STANDING-WAVE INTENSITY ABOVE A TOTALLY REFLECTING WAFER: SOLUTION KEY

QUESTION

A model wafer carries a thick, flat metal mirror. A thin plane of zinc atoms lies at height z = 20 nm above the mirror, in a spacer whose refractive index is taken as 1. A coherent, monochromatic X-ray plane wave arrives at glancing angle t, with sin t = 0.002 and its electric field parallel to the surface. The assumed wavelength is λ = 0.07 nm, and the assumed critical angle t_c has sin t_c = 0.004. The mirror does not absorb, and the zinc plane does not disturb the field. The excitation rate of the zinc is taken as proportional to the local intensity I, and I₀ is the intensity of the incident wave alone.

Predict the sign of the change in I/I₀ by reasoning, then calculate its size, when one condition is altered and the others are kept:

(a) z is multiplied by 1.05.
(b) sin t is multiplied by 1.05.
(c) λ is multiplied by 1.05. The mirror obeys n² = 1 − (λ/Λ)² with a fixed length Λ.
(d) sin t_c is multiplied by 1.05 by choosing a denser mirror.
(e) The reflectivity R falls from 1 to 0.8, with the reflection phase held fixed as a model premise.
(f) Changes (b), (c) and (d) are repeated for zinc lying directly on the mirror, z = 0.

SOLUTION

The working formula

Let z point upward from the mirror surface, let the time factor be exp(−iωτ), where τ is time, and write k = 2π/λ, u = sin t, u_c = sin t_c. Apart from a common factor along the surface, the field above the mirror is

E/E₀ = exp(−ikuz) + r exp(ikuz).

For u < u_c the field inside the mirror is proportional to exp(ksz), with s = √(u_c² − u²), and decays with depth. Continuity of E and of dE/dz at z = 0 gives

−iu(1 − r) = s(1 + r), so r = (u − is)/(u + is).

Since u + is has modulus u_c, it can be written u_c exp(iφ/2) with cos(φ/2) = u/u_c. Therefore r = exp(−iφ), R = 1 and cos φ = 2(u/u_c)² − 1.

For a reflected amplitude √R exp(−iφ), the squared modulus of the field is

I/I₀ = 1 + R + 2√R cos(4πz sin t/λ − φ).

With R = 1 this becomes

I/I₀ = 4 cos²ψ, where ψ = 2πzu/λ − arccos(u/u_c).

The fringe period is D = λ/(2 sin t). At the surface I/I₀ = 4(u/u_c)², which tends to 4(t/t_c)² for small angles.

The starting point

Here D = 17.5 nm and ψ = 2.54 rad, so I/I₀ = 2.73. This ψ lies between π/2, a node, and π, an antinode. In that interval 4 cos²ψ rises with ψ. In (a) to (d) the altered ψ also stays inside the interval, so the sign of the change in ψ is the sign of the change in intensity.

(a) Greater height

Reasoning: The fringes stay where they are, and the zinc moves up from the node at 14.6 nm towards the antinode at 23.3 nm. The intensity rises.

Calculation: At z = 21 nm, ψ = 2.72 rad and I/I₀ = 3.34, a rise of 0.608.

The sign belongs to this position in the fringe. Beyond the antinode the intensity falls again, and at 26.7 nm it is back at its starting value.

(b) Larger glancing angle

Reasoning: Two effects act together. The path term 2πzu/λ grows by the same amount as in (a), and arccos(u/u_c) shrinks. Both raise ψ, so the intensity rises by more than in (a).

Calculation: The path term adds 0.180 rad and the reflection phase adds 0.0291 rad. The result is ψ = 2.75 rad and I/I₀ = 3.42, a rise of 0.692.

(c) Longer wavelength

Reasoning: The mirror law gives u_c = √(1 − n²) = λ/Λ. Hence u/u_c = uΛ/λ, and both terms of ψ depend on u and λ through the ratio u/λ. Multiplying λ by a factor is equivalent to dividing sin t by that factor at the old wavelength. The effect is opposite in sign to (b): the intensity falls.

Calculation: ψ = 2.34 rad and I/I₀ = 1.95, a fall of 0.776.

(d) Denser mirror

Reasoning: The period D contains neither u_c nor φ, so the fringe spacing is unchanged. The ratio u/u_c decreases, φ increases, and the whole pattern moves upward. The antinode above the zinc recedes from it, so the intensity falls.

Calculation: The pattern moves up by D Δφ/(2π) = 0.152 nm. This gives ψ = 2.52 rad and I/I₀ = 2.63, a fall of 0.103. It is smaller than the fall in (c), because the path term has not changed.

(e) Lower reflectivity

Reasoning: The interference term is proportional to cos 2ψ, which equals 0.365 at the zinc. It is positive, so 1 + R and 2√R cos 2ψ both decrease when R decreases. The intensity falls.

Calculation:

I/I₀ = 1 + 0.8 + 2√0.8 × 0.365 = 2.45, a fall of 0.277.

At a node the sign is reversed. There cos 2ψ = −1 and I/I₀ = (1 − √R)², which rises from 0 to 0.0111 because the weaker reflected wave no longer cancels the incident one.

(f) Zinc on the mirror surface

Reasoning: At z = 0 the path term vanishes and I/I₀ = 4(u/u_c)². A larger angle raises the intensity. A longer wavelength and a denser mirror both increase u_c by the same factor, so they lower the intensity equally.

Calculation: The starting value is 1. Change (b) gives 1.10, a rise of 0.102. Changes (c) and (d) each give 0.907, a fall of 0.0930.

RESULT

For the zinc plane at 20 nm, the changes in I/I₀ are:

(a) height: +0.608
(b) angle: +0.692
(c) wavelength: −0.776
(d) critical angle: −0.103
(e) reflectivity: −0.277

Among (a) to (d), which use the same factor, the wavelength has the largest effect and the critical angle the smallest. These sizes belong to the model with the assumed λ and t_c.

The plot below shows I/I₀ against the height z for the starting conditions and for changes (b), (c) and (e), with λ = 0.07 nm, sin t = 0.002, sin t_c = 0.004 and R = 1 except where a change alters them. At the zinc plane, z = 20 nm, curve (b) lies above the starting curve, and curves (c) and (e) lie below it. Change (a) is a step to the right along the starting curve, which rises there towards its antinode.

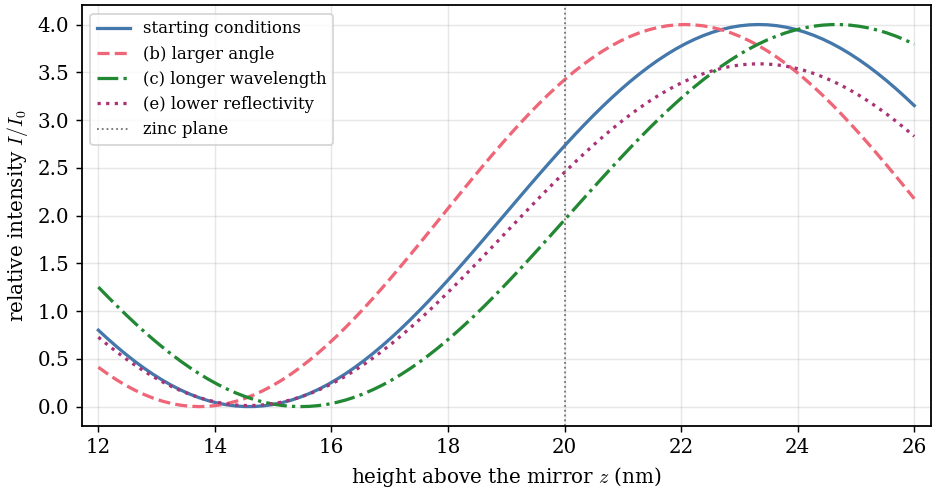

